# Spherical and cubic tensor form of the acceptor Hamiltonian

## Model and conventions

We model a Ga acceptor in Ge as one hole bound to a point charge $-e$ in a medium of dielectric constant $\varepsilon$. The hole belongs to a fourfold valence-band edge of a cubic crystal, described by an effective spin $J=3/2$. The model contains no other bands, no strain and no magnetic field. Hole energy is counted positive into the band, and $x,y,z$ lie along the cube edges.

The components of $\mathbf p=-i\hbar\nabla$ commute with each other and with the $4\times4$ spin matrices $\mathbf J$. Angular momenta are in units of $\hbar$, so $[J_x,J_y]=iJ_z$, $\mathbf J^2=15/4$ and $\mathbf L=\mathbf r\times\mathbf p/\hbar$. The rank of an operator refers to joint rotations of space and spin, generated by $\mathbf F=\mathbf L+\mathbf J$.

The starting point is $H=T+V$, with $V=-e^2/(4\pi\varepsilon_0\varepsilon r)$ and the Luttinger kinetic energy

$$2m_0T=\left(\gamma_1+\tfrac52\gamma_2\right)p^2-2\gamma_2\sum_i p_i^2J_i^2-2\gamma_3\sum_{i<k}p_ip_k(J_iJ_k+J_kJ_i). \tag{1}$$

Here $m_0$ is the free-electron mass, and the Luttinger parameters $\gamma_1>0$, $\gamma_2$, $\gamma_3$ are constants.

We define two symmetric traceless tensors, $P^{(2)}$ and $J^{(2)}$, with Cartesian components

$$P_{ik}=3p_ip_k-\delta_{ik}p^2,\qquad Q_{ik}=\tfrac32(J_iJ_k+J_kJ_i)-\tfrac{15}{4}\delta_{ik},$$

where $\delta_{ik}$ is the Kronecker symbol. The spherical components of $P^{(2)}$, with Condon–Shortley phases, are

$$P_0=\sqrt{\tfrac32}\,P_{zz},\quad P_{\pm1}=\mp(P_{xz}\pm iP_{yz}),\quad P_{\pm2}=\tfrac12(P_{xx}-P_{yy})\pm iP_{xy}. \tag{2}$$

The components $Q_q$ of $J^{(2)}$ follow the same pattern. The scalar product and the rank-4 product are

$$S=P^{(2)}\cdot J^{(2)}=\sum_{i,k}P_{ik}Q_{ik},$$

$$X_q=[P^{(2)}\times J^{(2)}]^{(4)}_q=\sum_{q_1,q_2}\langle2q_1\,2q_2|4q\rangle P_{q_1}Q_{q_2}.$$

## The result

The Hamiltonian splits into a scalar $p^2$ term, a rank-0 coupling and a rank-4 cubic coupling:

$$H=\frac{\gamma_1}{2m_0}\left[p^2-\frac{\mu}{9}S+\frac{\delta}{9}C\right]+V,\qquad C=X_4+\frac{\sqrt{70}}{5}X_0+X_{-4}, \tag{3}$$

$$\mu=\frac{6\gamma_3+4\gamma_2}{5\gamma_1},\qquad \delta=\frac{\gamma_3-\gamma_2}{\gamma_1}. \tag{4}$$

At $\delta=0$, $\mathbf F$ is conserved. If also $0\le\mu<1$, the heavy and light masses are

$$m_h=\frac{m_0}{\gamma_1(1-\mu)},\qquad m_l=\frac{m_0}{\gamma_1(1+\mu)}. \tag{5}$$

## Derivation 1: Clebsch–Gordan coupling

**Step 1: separate diagonal and off-diagonal products.** Inserting the definitions and using $\mathbf J^2=15/4$ gives

$$D\equiv\sum_iP_{ii}Q_{ii}=9\left[\sum_ip_i^2J_i^2-\tfrac54p^2\right],$$

$$O\equiv\sum_{i\ne k}P_{ik}Q_{ik}=9\sum_{i<k}p_ip_k(J_iJ_k+J_kJ_i).$$

Thus $S=D+O$, and Eq. (1) becomes

$$2m_0T=\gamma_1p^2-\tfrac29(\gamma_2D+\gamma_3O). \tag{6}$$

**Step 2: pass to spherical components.** Introduce the abbreviations

$$a=\tfrac12(P_{xx}-P_{yy})(Q_{xx}-Q_{yy}),\quad b=2P_{xy}Q_{xy},\quad c=2(P_{xz}Q_{xz}+P_{yz}Q_{yz}).$$

Because both tensors are traceless, $D=P_0Q_0+a$, and because both are symmetric, $O=b+c$. Multiplying out the components (2) gives

$$P_2Q_2+P_{-2}Q_{-2}=a-b,$$

$$P_2Q_{-2}+P_{-2}Q_2=a+b,$$

$$P_1Q_{-1}+P_{-1}Q_1=-c.$$

It follows that $\sum_q(-1)^qP_qQ_{-q}=D+O=S$, which identifies $S$ as the rank-0 coupling of the two tensors.

**Step 3: evaluate the rank-4 coupling.** The Clebsch–Gordan coefficients for $q=q_1+q_2$ are

$$\langle2q_1\,2q_2|4q\rangle=\left[\binom{4}{2+q_1}\binom{4}{2+q_2}\Big/\binom{8}{4+q}\right]^{1/2}.$$

For $q=\pm4$ the single coefficient is 1. For $q=0$ the five coefficients are $(1,4,6,4,1)/\sqrt{70}$. Therefore

$$X_4+X_{-4}=a-b,\qquad X_0=\frac{a+b-4c+6P_0Q_0}{\sqrt{70}},$$

and the combination in Eq. (3) is

$$C=\tfrac65(P_0Q_0+a)-\tfrac45(b+c)=\tfrac65D-\tfrac45O. \tag{7}$$

**Step 4: invert.** Solving Eq. (7) together with $S=D+O$ gives $D=\tfrac25S+\tfrac12C$ and $O=\tfrac35S-\tfrac12C$. Hence

$$2(\gamma_2D+\gamma_3O)=\frac{6\gamma_3+4\gamma_2}{5}S-(\gamma_3-\gamma_2)C.$$

Substitution in Eq. (6) yields Eqs. (3) and (4).

**Step 5: conservation and masses.** The operators $p^2$, $S$ and $V$ have rank 0, so they commute with $\mathbf F$, and $\mathbf F$ is conserved at $\delta=0$. This rotational symmetry lets us take the momentum of a free hole along $z$. Then $P_0=\sqrt6\,p^2$ and the other $P_q$ vanish, so $S=9p^2(J_z^2-\tfrac54)$.

For $J_z=\pm3/2$ this equals $9p^2$, and for $J_z=\pm1/2$ it equals $-9p^2$. Setting the kinetic energies $\gamma_1(1\mp\mu)p^2/2m_0$ equal to $p^2/2m$ gives Eq. (5).

## Derivation 2: averaging over crystal orientations

**Step 1: isolate the crystal axes.** The off-diagonal sum in Eq. (1) equals $(\mathbf p\cdot\mathbf J)^2-\sum_ip_i^2J_i^2$. With $\mathbf e_1,\mathbf e_2,\mathbf e_3$ the unit vectors along the cube edges,

$$2m_0T=\left(\gamma_1+\tfrac52\gamma_2\right)p^2-2\gamma_3(\mathbf p\cdot\mathbf J)^2+2(\gamma_3-\gamma_2)U, \tag{8}$$

$$U=\sum_{s=1}^3(\mathbf e_s\cdot\mathbf p)^2(\mathbf e_s\cdot\mathbf J)^2.$$

All dependence on crystal orientation is now in $U$.

**Step 2: average.** Under a uniform average over orientations, each $\mathbf e_s$ becomes a unit vector $\mathbf n$ spread evenly over the sphere. The average $\langle n_in_jn_kn_l\rangle$ is isotropic and totally symmetric, so it is a multiple of

$$\Delta_{ijkl}=\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}.$$

Contracting $i$ with $j$ and $k$ with $l$ gives 1 for the average and 15 for $\Delta$, so the multiple is $1/15$. The three axes together give

$$\langle U\rangle=\tfrac15\left[p^2\mathbf J^2+2(\mathbf p\cdot\mathbf J)^2\right]=\tfrac34p^2+\tfrac25(\mathbf p\cdot\mathbf J)^2.$$

**Step 3: collect terms.** Put $U=\langle U\rangle+W$ in Eq. (8). The coefficient of $(\mathbf p\cdot\mathbf J)^2$ becomes $-(6\gamma_3+4\gamma_2)/5=-\gamma_1\mu$. That of $p^2$ becomes $\gamma_1+\gamma_2+\tfrac32\gamma_3=\gamma_1(1+\tfrac54\mu)$. Thus

$$T=\frac{\gamma_1}{2m_0}\left\{p^2-\mu\left[(\mathbf p\cdot\mathbf J)^2-\tfrac54p^2\right]+2\delta W\right\}, \tag{9}$$

with $\mu$ and $\delta$ as in Eq. (4). Since $Q_{ik}$ is traceless, $S=3\sum_{i,k}p_ip_kQ_{ik}$, and the square bracket equals $S/9$.

**Step 4: find the rank of the remainder.** The remainder is

$$W=\sum_{i,j,k,l}K_{ijkl}\,p_ip_jJ_kJ_l,\qquad K_{ijkl}=\sum_se_{si}e_{sj}e_{sk}e_{sl}-\tfrac15\Delta_{ijkl}.$$

The tensor $K$ is totally symmetric, and contracting $i$ with $j$ gives $\delta_{kl}-\tfrac15(5\delta_{kl})=0$. A symmetric traceless tensor with four indices carries pure rank 4. Contracting $K$ with four copies of $\mathbf r$ gives the harmonic polynomial

$$x^4+y^4+z^4-\tfrac35r^4=\tfrac18\left[h_4+\frac{\sqrt{70}}{5}h_0+h_{-4}\right], \tag{10}$$

$$h_{\pm4}=(x\pm iy)^4,\qquad h_0=\frac{2}{\sqrt{70}}\left(35z^4-30z^2r^2+3r^4\right).$$

These $h_q$ are the solid harmonics $r^4Y_{4q}$ multiplied by one common constant.

**Step 5: fix the normalization.** In a quartic polynomial written with totally symmetric coefficients, replace $r_ir_jr_kr_l$ by $p_ip_jJ_kJ_l$. This replacement commutes with rotations, because $\mathbf r$, $\mathbf p$ and $\mathbf J$ are all vectors. It turns the left side of Eq. (10) into $W$, and it turns $h_4$ into

$$(p_x+ip_y)^2(J_x+iJ_y)^2=\tfrac49P_2Q_2=\tfrac49X_4.$$

Repeated lowering generates the other components in the same way on both sides, so each $h_q$ turns into $\tfrac49X_q$. Equation (10) then gives $W=C/18$, and Eq. (9) becomes Eq. (3).

**Step 6: conservation and masses.** The vector commutation rules, with $\epsilon_{ijk}$ the Levi-Civita symbol, give

$$[F_i,\mathbf p\cdot\mathbf J]=i\sum_{j,k}\epsilon_{ijk}(p_kJ_j+p_jJ_k)=0.$$

At $\delta=0$, $H$ is built from $p^2$, $\mathbf p\cdot\mathbf J$ and $r$, so it commutes with $\mathbf F$. For a plane wave, $\mathbf p\cdot\mathbf J$ has eigenvalues $pM$ with $M=\pm3/2,\pm1/2$. The square bracket in Eq. (9) is then $+p^2$ or $-p^2$, respectively, which gives Eq. (5).

## What each route assumes

Both routes assume Eq. (1), commuting momentum components and $J=3/2$. Neither uses $V$ in splitting the kinetic energy. The conservation law needs $\delta=0$ and a central potential, so it holds for any central replacement of the Coulomb term.

**Route 1** assumes the coupling rules for spherical tensors and the Clebsch–Gordan coefficients for $2\otimes2\to4$. It takes the combination $C$ as given and proves that $S$ and $C$ span the same operators as $D$ and $O$.

**Route 2** assumes the form of the isotropic symmetric tensor with four indices and the correspondence between symmetric traceless tensors and spherical harmonics. From coupling theory it takes $X_4=P_2Q_2$ and the lowering rule. It derives the weight $\sqrt{70}/5$ from Eq. (10). Since $\langle W\rangle=0$, it also shows that dropping the $\delta$ term at fixed $\mu$ is the same as averaging $H$ over crystal orientations.

## Worked example

For the model acceptor we assume $\gamma_1$ = 13, $\gamma_2$ = 4 and $\gamma_3$ = 5.5. We take $\varepsilon$ = 16.2, the compiled static value for Ge at 300 K (Ioffe Institute). All results below belong to this model. Equation (4) gives $\mu$ = 0.754 and $\delta$ = 0.115.

**Masses.** Along [001], $O=0$ and Eq. (7) gives $C=\tfrac65S$. Along [111], $D=0$ and $C=-\tfrac45S$. In these directions Eq. (5) therefore holds with $\mu$ replaced by the coupling listed below.

| Case | Coupling | $m_h/m_0$ | $m_l/m_0$ |
|---|---|---|---|
| Cubic term dropped | $\mu$ = 0.754 | 0.312 | 0.0439 |
| Along [001] | $\mu-\tfrac65\delta$ = 0.615 | 0.200 | 0.0476 |
| Along [111] | $\mu+\tfrac45\delta$ = 0.846 | 0.500 | 0.0417 |

From [001] to [111] the cubic term raises the heavy mass by a factor of 2.50 and lowers the light mass by a factor of 1.14.

The plot below shows the two masses given by the eigenvalues of Eq. (1) as $\mathbf p$ turns by an angle $\theta$ from [001] toward [110], with $\gamma_1$ = 13, $\gamma_2$ = 4 and $\gamma_3$ = 5.5 held fixed. The heavy mass rises from 0.200 $m_0$ along [001], crosses the value 0.312 $m_0$ of the spherical model, and peaks at 0.500 $m_0$ along [111], where $\theta$ = 54.7 degrees. The light mass is almost flat on this scale, staying between 0.0417 $m_0$ and 0.0476 $m_0$.

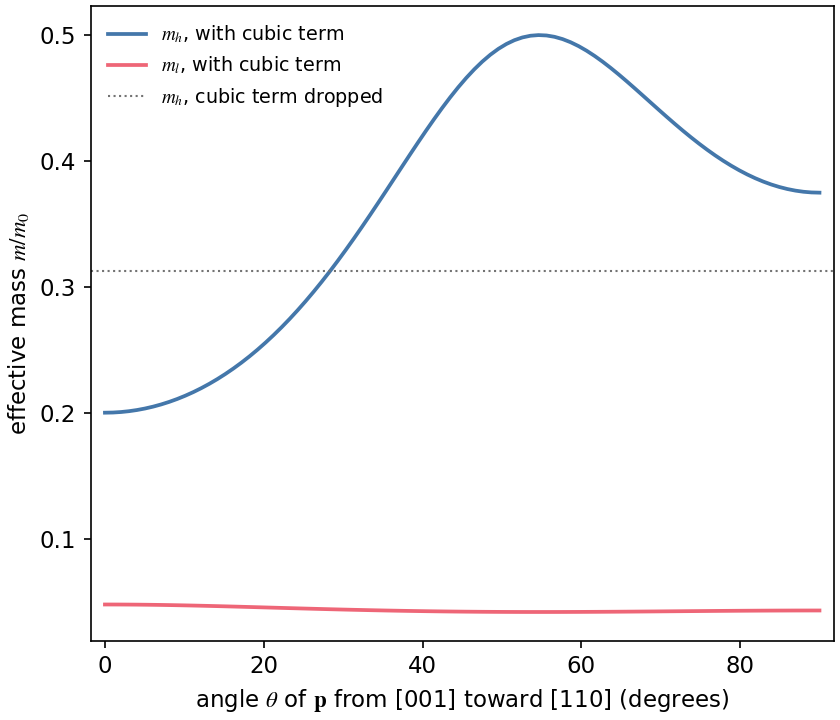

**Binding energy.** The $p^2$ term and $V$ alone form a hydrogen problem with radius and binding energy

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2\gamma_1}{m_0e^2},\qquad R^*=\frac{\gamma_1\hbar^2}{2m_0a^{*2}},$$

which here are 11.1 nm and 3.99 meV.

Now keep the $\mu$ term and drop the cubic term. For the trial state $e^{-r/a^*}$ times a constant spinor, every $P_{ik}$ has zero expectation value, so the mean energy is $-R^*$. By the variational principle, the ground-state binding energy $E_b$ is at least $R^*$.

By Eq. (5), $T\ge p^2/2m_h$ as an operator, so no level lies below the hydrogenic ground level for mass $m_h$. Hence

$$R^*\le E_b\le\frac{R^*}{1-\mu},$$

and the binding energy of the spherical model lies between 3.99 and 16.2 meV.